\section*{Recrossing factor of a tilted hyperplane at a quadratic saddle}

Transition-state theory (TST) estimates the rate of a thermally activated jump by placing a dividing surface between the initial and final states and counting the equilibrium flux through it in the forward direction. A trajectory is counted at each forward crossing, whether or not it completes the jump. The recrossing factor $\kappa$ is the rate of completed jumps divided by this count. We derive $\kappa$ for a flat dividing surface of arbitrary orientation through a saddle point, and then evaluate it for a model vacancy jump in silicon.

\subsection*{Premises and conventions}

\textbf{1. Classical motion.} The system has $N\ge 2$ displacements, measured from the saddle point and collected in a vector $u$. Their masses form the diagonal matrix $\mathcal{M}$. We use mass-weighted coordinates $x=\mathcal{M}^{1/2}u$ and momenta $p=\dot{x}$. The motion obeys Hamilton's equations, without friction or random forces.

\textbf{2. Quadratic saddle.} Let $K$ be the matrix of force constants at the saddle and $V^\ddagger$ the saddle energy above the reactant minimum. The Hamiltonian used in all flux integrals and trajectories is
\begin{equation}
H=V^\ddagger+\tfrac12\,p^Tp+\tfrac12\,x^TFx,
\qquad F=\mathcal{M}^{-1/2}K\mathcal{M}^{-1/2}.
\label{eq:H}
\end{equation}
The mass-weighted Hessian $F$ has one negative eigenvalue $-\omega_b^2$, with unit eigenvector $e_0$, the unstable mode. Its other eigenvalues $\omega_i^2$, with orthonormal eigenvectors $e_i$ and $i=1,\dots,N-1$, are positive. All $\omega$ are positive angular frequencies. The normal coordinates are $q_j=e_j^Tx$ and their momenta are $p_j=e_j^Tp$.

\textbf{3. Completed jumps.} Reactants lie at $q_0\to-\infty$ and products at $q_0\to+\infty$. A completed jump is a trajectory that runs from the first limit to the second.

\textbf{4. Thermal population.} Trajectories carry the phase-space density $e^{-\beta H}/(h^NQ_R)$. Here $\beta=1/k_BT$, $h=2\pi\hbar$ is Planck's constant, and $Q_R$ is the classical partition function of the reactant well, taken to be the same for every dividing surface. The rate $k$ is the flux of completed jumps in this population.

\textbf{5. Flat dividing surface.} The chosen reaction coordinate is $s=n^Tx$, where $n$ is a unit vector with components $n_j=e_j^Tn$ and with its sign fixed by $n_0\ge0$. The dividing surface is the hyperplane $s=0$, which contains the saddle. The velocity across it is $v=\dot{s}=n^Tp$.

\subsection*{Step 1: the forward flux through the plane}

With $\delta$ the Dirac function and $\Theta$ the unit step, the TST rate is defined by
\begin{equation}
k_{\mathrm{TST}}(n)=\frac{1}{h^NQ_R}\int d^Nx\,d^Np\;\delta(s)\,v\,\Theta(v)\,e^{-\beta H}.
\label{eq:def}
\end{equation}
The delta function places the system on the plane, and $v\,\Theta(v)$ counts forward crossings per unit time. Because $H$ is a sum of a kinetic and a potential term, the integral factorises.

Let $B$ be an $N\times(N-1)$ matrix whose orthonormal columns span the plane, so that $B^Tn=0$. The change of variables $x=sn+By$ is orthogonal and has unit Jacobian, and the same holds for the momenta. The $N-1$ momentum components in the plane give Gaussian integrals, and the normal component gives
\begin{equation}
\int_0^\infty v\,e^{-\beta v^2/2}\,dv=k_BT.
\end{equation}
The whole momentum integral is therefore $k_BT\,(2\pi k_BT)^{(N-1)/2}$, whatever the direction of $n$.

On the plane the potential energy is $V^\ddagger+\tfrac12 y^TAy$, where $A=B^TFB$ is the Hessian restricted to the plane. If $A$ is positive definite, diagonalising it gives a product of Gaussian integrals:
\begin{equation}
\int d^{N-1}y\;e^{-\beta y^TAy/2}=\frac{(2\pi k_BT)^{(N-1)/2}}{\sqrt{\det A}}.
\end{equation}
Multiplying the two factors, we obtain
\begin{equation}
k_{\mathrm{TST}}(n)=\frac{k_BT}{h}\left(\frac{k_BT}{\hbar}\right)^{N-1}\frac{e^{-\beta V^\ddagger}}{Q_R\sqrt{\det A}}.
\label{eq:tst}
\end{equation}
The orientation of the plane enters through $\det A$ alone.

\subsection*{Step 2: the determinant in the plane}

Define the scalar
\begin{equation}
G=n^TF^{-1}n=-\frac{n_0^2}{\omega_b^2}+\sum_{i=1}^{N-1}\frac{n_i^2}{\omega_i^2},
\label{eq:G}
\end{equation}
where the second form follows from writing $n$ in the eigenvectors of $F$. In the basis made of $n$ and the columns of $B$, the number $G$ is the first diagonal element of $F^{-1}$, and $A$ is what remains of $F$ when the first row and column are deleted. Cramer's rule then states that $G=\det A/\det F$. Since $\det F$ is the product of the eigenvalues,
\begin{equation}
\det A=G\det F=(-G)\,\omega_b^2\prod_{i=1}^{N-1}\omega_i^2.
\label{eq:det}
\end{equation}

This identity also decides when the flux is finite. By Cauchy's interlacing theorem for a real symmetric matrix, the $j$th lowest eigenvalue of $A$ lies between the $j$th and the $(j+1)$th lowest eigenvalues of $F$. All eigenvalues of $A$ above its lowest are therefore positive, and the lowest has the sign of $\det A$. Hence $A$ is positive definite if and only if $G<0$. For $G\ge0$ the plane contains a direction along which the potential is constant or falls, and the integral in Eq.~\eqref{eq:def} diverges.

\subsection*{Step 3: the rate of completed jumps}

In normal coordinates the equations of motion separate. Each stable mode performs a bounded oscillation, while the unstable mode obeys $\ddot{q}_0=\omega_b^2q_0$. For initial values $q_0$ and $p_0$ its solution is
\begin{equation}
q_0(t)=\frac{p_0+\omega_bq_0}{2\omega_b}\,e^{\omega_bt}-\frac{p_0-\omega_bq_0}{2\omega_b}\,e^{-\omega_bt}.
\label{eq:traj}
\end{equation}
A trajectory that starts at $q_0=0$ with $p_0>0$ follows $q_0(t)=(p_0/\omega_b)\sinh\omega_bt$. It comes from the reactants, goes to the products, and crosses $q_0=0$ once. Conversely, every completed jump must cross $q_0=0$ in the forward direction.

Forward crossings of the plane with $n=e_0$ thus correspond one to one to completed jumps, and $k=k_{\mathrm{TST}}(e_0)$. For this plane $\det A=\prod_i\omega_i^2$, so Eq.~\eqref{eq:tst} gives
\begin{equation}
k=\frac{k_BT}{h}\left(\frac{k_BT}{\hbar}\right)^{N-1}\frac{e^{-\beta V^\ddagger}}{Q_R\prod_i\omega_i}.
\label{eq:k}
\end{equation}

\subsection*{Step 4: the recrossing factor}

Divide Eq.~\eqref{eq:k} by Eq.~\eqref{eq:tst}. The thermal factors and $Q_R$ cancel, leaving $\sqrt{\det A}/\prod_i\omega_i$. Equation~\eqref{eq:det} turns this into the result:
\begin{equation}
\boxed{\;\kappa(n)=\frac{k}{k_{\mathrm{TST}}(n)}=\omega_b\sqrt{-\,n^TF^{-1}n}\;}
\label{eq:kappa}
\end{equation}
It holds under premises 1 to 5 for every plane with $n^TF^{-1}n<0$. Its reciprocal is the number of forward crossings counted per completed jump.

Temperature does not appear in Eq.~\eqref{eq:kappa}. Tilting the plane therefore changes the prefactor of the TST rate and leaves the Arrhenius activation energy, $-d\ln k_{\mathrm{TST}}/d\beta$, unchanged.

Inserting Eq.~\eqref{eq:G} and using $n_0^2=1-\sum_in_i^2$ gives
\begin{equation}
\kappa^2=1-\sum_{i=1}^{N-1}n_i^2\left(1+\frac{\omega_b^2}{\omega_i^2}\right).
\label{eq:sum}
\end{equation}
Every term in the sum is non-negative, so $\kappa\le1$, with equality for $n=e_0$ and for no other plane. This is the variational principle of TST for the present family of surfaces: each plane gives an upper bound on $k$, and minimising the flux over $n$ finds the unstable mode. For equal components $n_i$, a mode of lower frequency lowers $\kappa$ more.

\subsection*{Step 5: the same factor from the trajectories on the tilted plane}

We now obtain $\kappa$ by following the trajectories that cross the tilted plane. By Eq.~\eqref{eq:traj}, a trajectory ends among the products when $z=p_0+\omega_bq_0$ is positive. The condition $G<0$ requires $n_0>0$, and the stable modes are bounded, so $s$ has the sign of $q_0$ at very early and very late times.

Count each forward crossing as $+1$ and each backward crossing as $-1$. A trajectory with $z>0$ then has a total of $1$ if it came from the reactants and $0$ if it came from the products. Energy and phase-space volume are conserved (Liouville's theorem), so all crossings of one trajectory carry the same weight. The signed flux of trajectories with $z>0$ is therefore $k$, and
\begin{equation}
\kappa=\frac{\langle v\,\Theta(z)\rangle}{\langle v\,\Theta(v)\rangle},
\end{equation}
where the brackets denote the thermal average on the plane $s=0$.

In this average $v$ and $z$ are jointly Gaussian with zero mean. The mean of $v$ at given $z$ is $z\langle vz\rangle/\langle z^2\rangle$. Also $\langle z\,\Theta(z)\rangle=\sqrt{\langle z^2\rangle/2\pi}$, and likewise for $v$. It follows that
\begin{equation}
\kappa=\frac{\langle vz\rangle}{\sqrt{\langle v^2\rangle\langle z^2\rangle}}.
\label{eq:corr}
\end{equation}
The momenta are independent of the positions and have covariance $k_BT$ times the unit matrix, so $\langle v^2\rangle=k_BT$ and $\langle vz\rangle=n_0k_BT$. The positions on the plane have covariance
\begin{equation}
\langle xx^T\rangle=k_BT\,BA^{-1}B^T=k_BT\left(F^{-1}-\frac{F^{-1}nn^TF^{-1}}{G}\right).
\end{equation}
To verify the second equality, note that the matrix in parentheses is symmetric and sends $n$ to zero, so it has the form $BSB^T$. Multiplying it by $FB$ returns $B$, which gives $SA=1$. Taking the element along $e_0$, we find
\begin{equation}
\langle z^2\rangle=k_BT+\omega_b^2\,k_BT\left(-\frac{1}{\omega_b^2}-\frac{n_0^2}{\omega_b^4G}\right)=-\frac{n_0^2\,k_BT}{\omega_b^2G}.
\end{equation}
Equation~\eqref{eq:corr} now gives $\kappa=\omega_b\sqrt{-G}$, in agreement with Eq.~\eqref{eq:kappa}.

\subsection*{Two working forms}

Any point with a given value of $s$ can be written as $x=sF^{-1}n/G+By'$. The cross term in the potential vanishes because $n^TB=0$, so
\begin{equation}
x^TFx=\frac{s^2}{G}+y'^TAy'.
\end{equation}
Holding $s$ fixed and relaxing all other coordinates sets $y'=0$. The relaxed energy profile is then $V^\ddagger-\tfrac12\Omega^2s^2$, and
\begin{equation}
\Omega^2=-\frac1G,\qquad \kappa=\frac{\omega_b}{\Omega}.
\label{eq:Omega}
\end{equation}
The recrossing factor is the frequency of the unstable mode divided by the apparent barrier frequency along the chosen coordinate.

For a coordinate given as a combination $a^Tu$ of ordinary displacements, $n$ is $\mathcal{M}^{-1/2}a$ scaled to unit length. Since $F^{-1}=\mathcal{M}^{1/2}K^{-1}\mathcal{M}^{1/2}$, Eq.~\eqref{eq:kappa} becomes
\begin{equation}
\kappa^2=-\,\omega_b^2\,\frac{a^TK^{-1}a}{a^T\mathcal{M}^{-1}a}.
\label{eq:cart}
\end{equation}

\subsection*{Two dimensions}

With one stable mode of frequency $\omega$, write $n=e_0\cos\theta+e_1\sin\theta$, so that $\theta$ is the tilt in mass-weighted coordinates. Equations~\eqref{eq:G} and \eqref{eq:kappa} give
\begin{equation}
\kappa^2=\cos^2\theta-\frac{\omega_b^2}{\omega^2}\sin^2\theta.
\label{eq:2d}
\end{equation}
Expansion about $\theta=0$ yields $\kappa=1-\tfrac12(1+\omega_b^2/\omega^2)\theta^2+O(\theta^4)$, so a small tilt causes an error of second order. The curvature of the potential along the dividing line is $A=\omega^2\cos^2\theta-\omega_b^2\sin^2\theta$, which vanishes at the critical tilt $\theta_c$ given by
\begin{equation}
\tan\theta_c=\frac{\omega}{\omega_b}.
\label{eq:crit}
\end{equation}
As $|\theta|$ approaches $\theta_c$, the TST flux diverges and $\kappa$ tends to zero, while $k$ stays fixed.

\subsection*{Illustration: a model vacancy jump in silicon}

A vacancy moves when a neighbouring atom jumps into the empty site. Our model has two displacements along the jump direction: $u_1$ for the jumping atom, of mass $m$, and $u_2$ for the cage of neighbours through which it passes, treated as a rigid body of mass $m_c$. The barrier moves with the cage, and a spring ties the cage to the fixed crystal:
\begin{equation}
V=V^\ddagger-\tfrac12K_b(u_1-u_2)^2+\tfrac12K_cu_2^2.
\end{equation}
Both $K_b$ and $K_c$ are positive. The force-constant matrix and its inverse are
\begin{equation}
K=\begin{pmatrix}-K_b&K_b\\K_b&K_c-K_b\end{pmatrix},\qquad
K^{-1}=\begin{pmatrix}1/K_c-1/K_b&1/K_c\\1/K_c&1/K_c\end{pmatrix}.
\end{equation}
The trace of $F$ is $\tau=(K_c-K_b)/m_c-K_b/m$, and its determinant is $-D$ with $D=K_bK_c/(mm_c)$. The determinant is negative, so there is one unstable and one stable mode, with
\begin{equation}
\omega_b^2=\tfrac12\left(\sqrt{\tau^2+4D}-\tau\right),\qquad
\omega^2=\tfrac12\left(\sqrt{\tau^2+4D}+\tau\right).
\end{equation}

Take the displacement of the jumping atom alone as the reaction coordinate, so that $a=(1,0)^T$. Equation~\eqref{eq:cart} gives
\begin{equation}
\kappa_{\mathrm{atom}}^2=m\,\omega_b^2\left(\frac1{K_b}-\frac1{K_c}\right).
\label{eq:atom}
\end{equation}
The flux is finite for $K_c>K_b$, which is the condition that the cage be stable when the atom is held at $u_1=0$. The tilt follows from $n^TFn=-K_b/m=-\omega_b^2\cos^2\theta+\omega^2\sin^2\theta$:
\begin{equation}
\sin^2\theta=\frac{\omega_b^2-K_b/m}{\omega_b^2+\omega^2}.
\end{equation}

We use the silicon mass $m=28.085$~amu and assume a cage mass of 6 silicon atoms, a barrier curvature $K_b=4$~eV/\AA$^2$ and a cage stiffness $K_c=8$~eV/\AA$^2$. The numbers that follow rest on these three assumed parameters and are properties of the model.

The mode frequencies are $\omega_b=39.4$~ps$^{-1}$ and $\omega=20.1$~ps$^{-1}$. The plane $u_1=0$ is tilted by 17.5 degrees, below the critical tilt of 27.1 degrees. The relaxed profile along the atom's coordinate has $\Omega=52.4$~ps$^{-1}$. Equations~\eqref{eq:Omega}, \eqref{eq:2d} and \eqref{eq:atom} all give
\begin{equation}
\kappa_{\mathrm{atom}}=0.751.
\end{equation}
With the jumping atom as the coordinate, TST thus overestimates the model's jump rate by 33\,\% at every temperature.

The plot below shows $\kappa$ from Eq.~\eqref{eq:2d} against the tilt of the plane, together with its second-order expansion, for the fixed frequencies $\omega_b=39.4$~ps$^{-1}$ and $\omega=20.1$~ps$^{-1}$. The expansion follows the full result at small tilts and is still close at the plane $u_1=0$, where it gives 0.775 instead of 0.751. At larger tilts it misses the steep fall of $\kappa$ to zero at $\theta_c=27.1$ degrees, beyond which the TST flux is infinite.

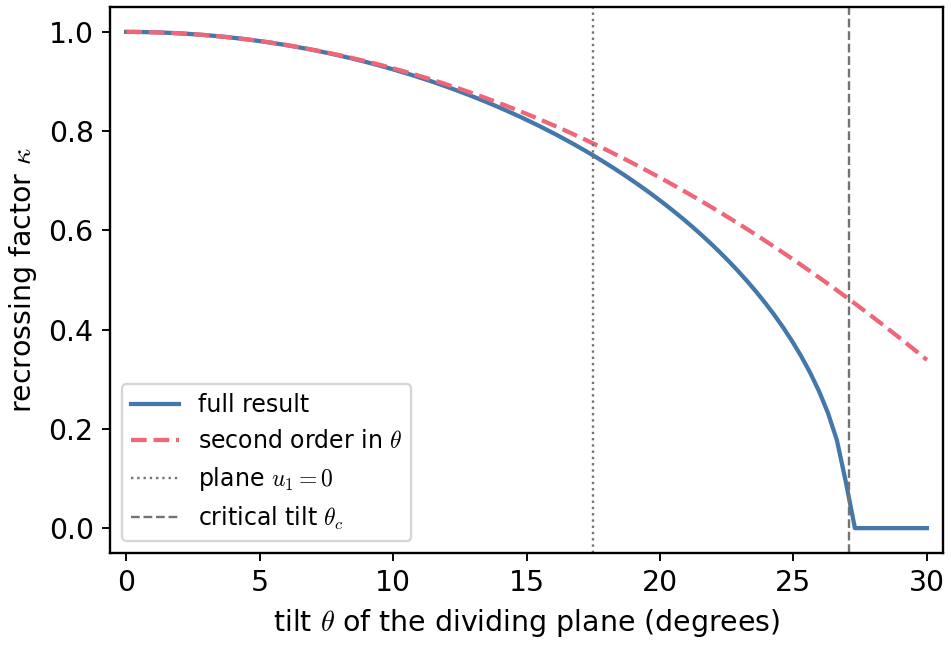

Measuring the atom's position relative to its cage corresponds to $a=(1,-1)^T$, for which $a^TK^{-1}a=-1/K_b$. Equation~\eqref{eq:cart} then gives $\kappa_{\mathrm{rel}}^2=\mu\omega_b^2/K_b$, with the reduced mass $\mu=mm_c/(m+m_c)$. For the same parameters $\kappa_{\mathrm{rel}}=0.984$, so including the cage in the coordinate reduces the overestimate to 1.7\,\%.